## Absorption at the critical-density layer of a cold plasma

### Premises and conventions

Fields vary as the real part of $e^{-i\omega t}$, and complex amplitudes are peak values. The model rests on these premises:

1. Electrons respond linearly and have zero pressure. Their collisions enter as a friction force $-m\nu v$ with a constant frequency $\nu>0$. Ions are immobile, and there is no static magnetic field.
2. The unperturbed electron density varies along $x$ as $n(x)=n_c(1+x/L)$ for $-aL\le x\le bL$, with $L>0$, $0<a\le 1$ and $b>0$. Here $n_c=\epsilon_0 m\omega^2/e^2$ is the critical density.
3. The electric field considered is the component along $x$, normal to the layer. The oscillation is steady at fixed $\nu$, and the limit $\nu\to0$ is taken afterwards, within the linear model.

Write $u=x/L$ and $\delta=\nu/\omega$. The quantity sought is $S$, the time-averaged power per unit area that the normal field gives to the electrons.

### Permittivity near the layer

The linearised momentum equation is $-i\omega m v=-eE-m\nu v$, so

$$v=-\frac{eE}{m(\nu-i\omega)},\qquad J=-env=\frac{e^2n}{m(\nu-i\omega)}E .$$

The displacement $D$ includes the electron current through $-i\omega D=J-i\omega\epsilon_0E$. Setting $D=\epsilon_0\varepsilon E$ gives

$$\varepsilon=1-\frac{e^2n}{\epsilon_0m\,\omega(\omega+i\nu)}=1-\frac{1+u}{1+i\delta}=\frac{-u+i\delta}{1+i\delta}.$$

To leading order in small $u$ and $\delta$ this is

$$\varepsilon\simeq-\frac{x}{L}+\frac{i\nu}{\omega}.$$

The derivation below keeps the denominator $1+i\delta$.

### Power density

The mean work done on the electrons per unit volume is

$$p=\tfrac12\,\mathrm{Re}(JE^*).$$

Since $J=-i\omega\epsilon_0(\varepsilon-1)E$, this becomes

$$p=\tfrac12\,\omega\epsilon_0\,\mathrm{Im}(\varepsilon)\,|E|^2 .$$

The same quantity equals the frictional loss $\tfrac12 nm\nu|v|^2$. To see this, multiply the momentum equation by $nv^*/2$ and take the real part: the inertial term is imaginary and drops out.

The divergence of Ampère's law gives $\nabla\cdot D=0$. If the fields depend on $x$ alone, $D$ is therefore uniform, and $E=D/(\epsilon_0\varepsilon)$. Hence

$$p=\frac{\omega|D|^2}{2\epsilon_0}\,\frac{\mathrm{Im}\,\varepsilon}{|\varepsilon|^2}
=\frac{\omega|D|^2}{2\epsilon_0}\,\mathrm{Im}\!\left(-\frac1\varepsilon\right).$$

Multiplying numerator and denominator of $1/\varepsilon$ by $-u-i\delta$ gives

$$-\frac1\varepsilon=\frac{(1+i\delta)(u+i\delta)}{u^2+\delta^2},\qquad
\mathrm{Im}\!\left(-\frac1\varepsilon\right)=\frac{\delta(1+u)}{u^2+\delta^2}\equiv K_\delta(u).$$

### Integration across the layer

With $dx=L\,du$, the absorbed power at finite $\nu$ is

$$S_\nu=\frac{\omega L|D|^2}{2\epsilon_0}\int_{-a}^{b}K_\delta(u)\,du .$$

The part of $K_\delta$ with numerator $\delta$ integrates to an arctangent, and the part with numerator $\delta u$ to a logarithm:

$$\int_{-a}^{b}K_\delta\,du=\arctan\frac a\delta+\arctan\frac b\delta+\frac\delta2\ln\frac{b^2+\delta^2}{a^2+\delta^2}.$$

As $\delta\to0^+$, each arctangent tends to $\pi/2$. The logarithm tends to the finite value $2\ln(b/a)$, so its product with $\delta/2$ vanishes. The integral tends to $\pi$ for every allowed $a$ and $b$, and

$$\boxed{S=\lim_{\nu\to0^+}S_\nu=\frac{\pi\,\omega L\,|D|^2}{2\epsilon_0}}$$

The collision frequency has dropped out. The reason can be read from

$$|E|^2=\frac{|D|^2}{\epsilon_0^2}\,\frac{1+\delta^2}{u^2+\delta^2}.$$

The maximum of $|E|^2$ grows as $\delta^{-2}$ when $\delta\to0$, and its full width at half maximum is $2L\delta$. The loss coefficient $\mathrm{Im}\,\varepsilon$ at $u=0$ is proportional to $\delta$ in leading order. The product of the three is independent of $\delta$ in this order.

### A displacement that varies across the layer

If the fields also vary along the layer, the normal displacement may depend on $x$ and on $\delta$. Call it $D_\delta(u)$, and suppose that for $\delta\to0^+$ it converges uniformly on $[-a,b]$ to a continuous function $D_0(u)$. Then the boxed result holds with $D=D_0(0)$.

For the proof, consider

$$\int_{-a}^{b}K_\delta(u)\left(|D_\delta(u)|^2-|D_0(0)|^2\right)du .$$

Since $a\le1$, the kernel $K_\delta$ is nonnegative. Choose any tolerance $\tau>0$. By continuity and uniform convergence there is an $\eta>0$ such that, for all sufficiently small $\delta$, the bracket is smaller than $\tau$ in magnitude wherever $|u|\le\eta$. This region contributes at most $\tau\int K_\delta\,du$, which tends to $\pi\tau$.

Where $|u|>\eta$, the bracket is bounded by some constant $M$, and $K_\delta\le\delta(1+b)/\eta^2$. This region contributes at most $M\delta(1+b)(a+b)/\eta^2$, which tends to zero. As $\tau$ is arbitrary, the whole expression tends to zero. The power therefore depends on the displacement at the critical density.

### Check from the terminal voltage

For uniform $D$, the total current density $J_t=-i\omega D$ is uniform too. The complex voltage drop across the layer is

$$V=\int E\,dx=\frac{DL}{\epsilon_0}\int_{-a}^{b}\frac{du}{\varepsilon}
=-\frac{DL}{\epsilon_0}(1+i\delta)\Big[\ln(u-i\delta)\Big]_{-a}^{b}.$$

The path $u-i\delta$ passes below the origin, so the phase of its argument rises from $-\pi$ to $0$ as $\delta\to0^+$. The bracket tends to $\ln(b/a)+i\pi$. The impedance for unit area is then

$$Z=\frac{V}{J_t}=\frac{L}{\epsilon_0\omega}\left[\pi-i\ln\frac ba\right].$$

Its real part, $R_A=\pi L/(\epsilon_0\omega)$, gives $\tfrac12R_A|J_t|^2=\pi\omega L|D|^2/(2\epsilon_0)$, in agreement with the local calculation. The end points of the ramp affect the reactance but not this resistance.

### Numerical illustration

Take a cold-plasma model of a nitrogen discharge for silicon nitridation, driven at 2.45 GHz with $L=$ 0.5 mm. The critical density is 7.45 × 10¹⁰ cm⁻³. The ramp is assumed to extend from zero density to twice the critical density, so $a=b=1$. At the zero-density edge $\varepsilon=1$, and the normal field there is $E_0=|D|/\epsilon_0$. Its peak amplitude is assumed to be 100 V/m.

The collisionless limit is

$$S=\frac{\pi}{2}\,\omega\epsilon_0LE_0^2,$$

which gives **$S=$ 1.07 W/m²**. The corresponding resistance for unit area is 115 Ω cm².

For $a=b=1$ the logarithm vanishes, and at finite collision frequency

$$S_\nu=\omega\epsilon_0LE_0^2\arctan\frac{\omega}{\nu}.$$

The nitrogen gas enters this model through $\nu$ alone. Two assumed values give:

| $\nu$ (s⁻¹) | $\nu/\omega$ | Width $2L\nu/\omega$ (µm) | Peak field at $x=0$ (V/m) | $S_\nu$ (W/m²) |
|---|---|---|---|---|
| 5 × 10⁸ | 0.0325 | 32.5 | 3080 | 1.05 |
| 2 × 10⁹ | 0.130 | 130 | 776 | 0.982 |

Raising $\nu$ by a factor of 4 lowers the absorbed power by 6.29 percent.

The collision frequency $\nu$ is varied in the plot of $S_\nu$, with the drive frequency fixed at 2.45 GHz, $L=$ 0.5 mm, $E_0=$ 100 V/m and $a=b=1$. Towards low $\nu$ the curve levels off at the collisionless limit $S$, while at $\nu=\omega$ it has fallen to half that value.

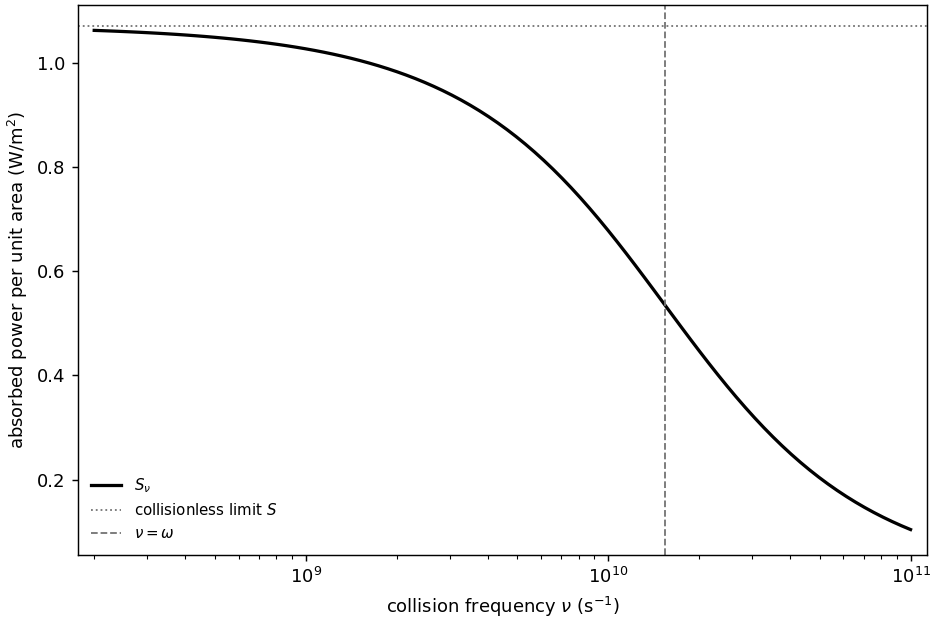

The linear premise can be tested with the electron excursion $|v|/\omega$, which at $x=0$ equals $eE_0/(m\omega\nu)$. Divided by the half-width $L\nu/\omega$ of the field peak, it is 0.141 for the lower collision frequency and 0.00879 for the higher one. Both ratios are below one. At fixed $E_0$ the ratio grows as $\nu^{-2}$, so the linear limit $\nu\to0$ requires $E_0$ to decrease faster than $\nu^2$. The boxed formula then gives the limit of $S_\nu/|D|^2$, which is $\pi\omega L/(2\epsilon_0)$.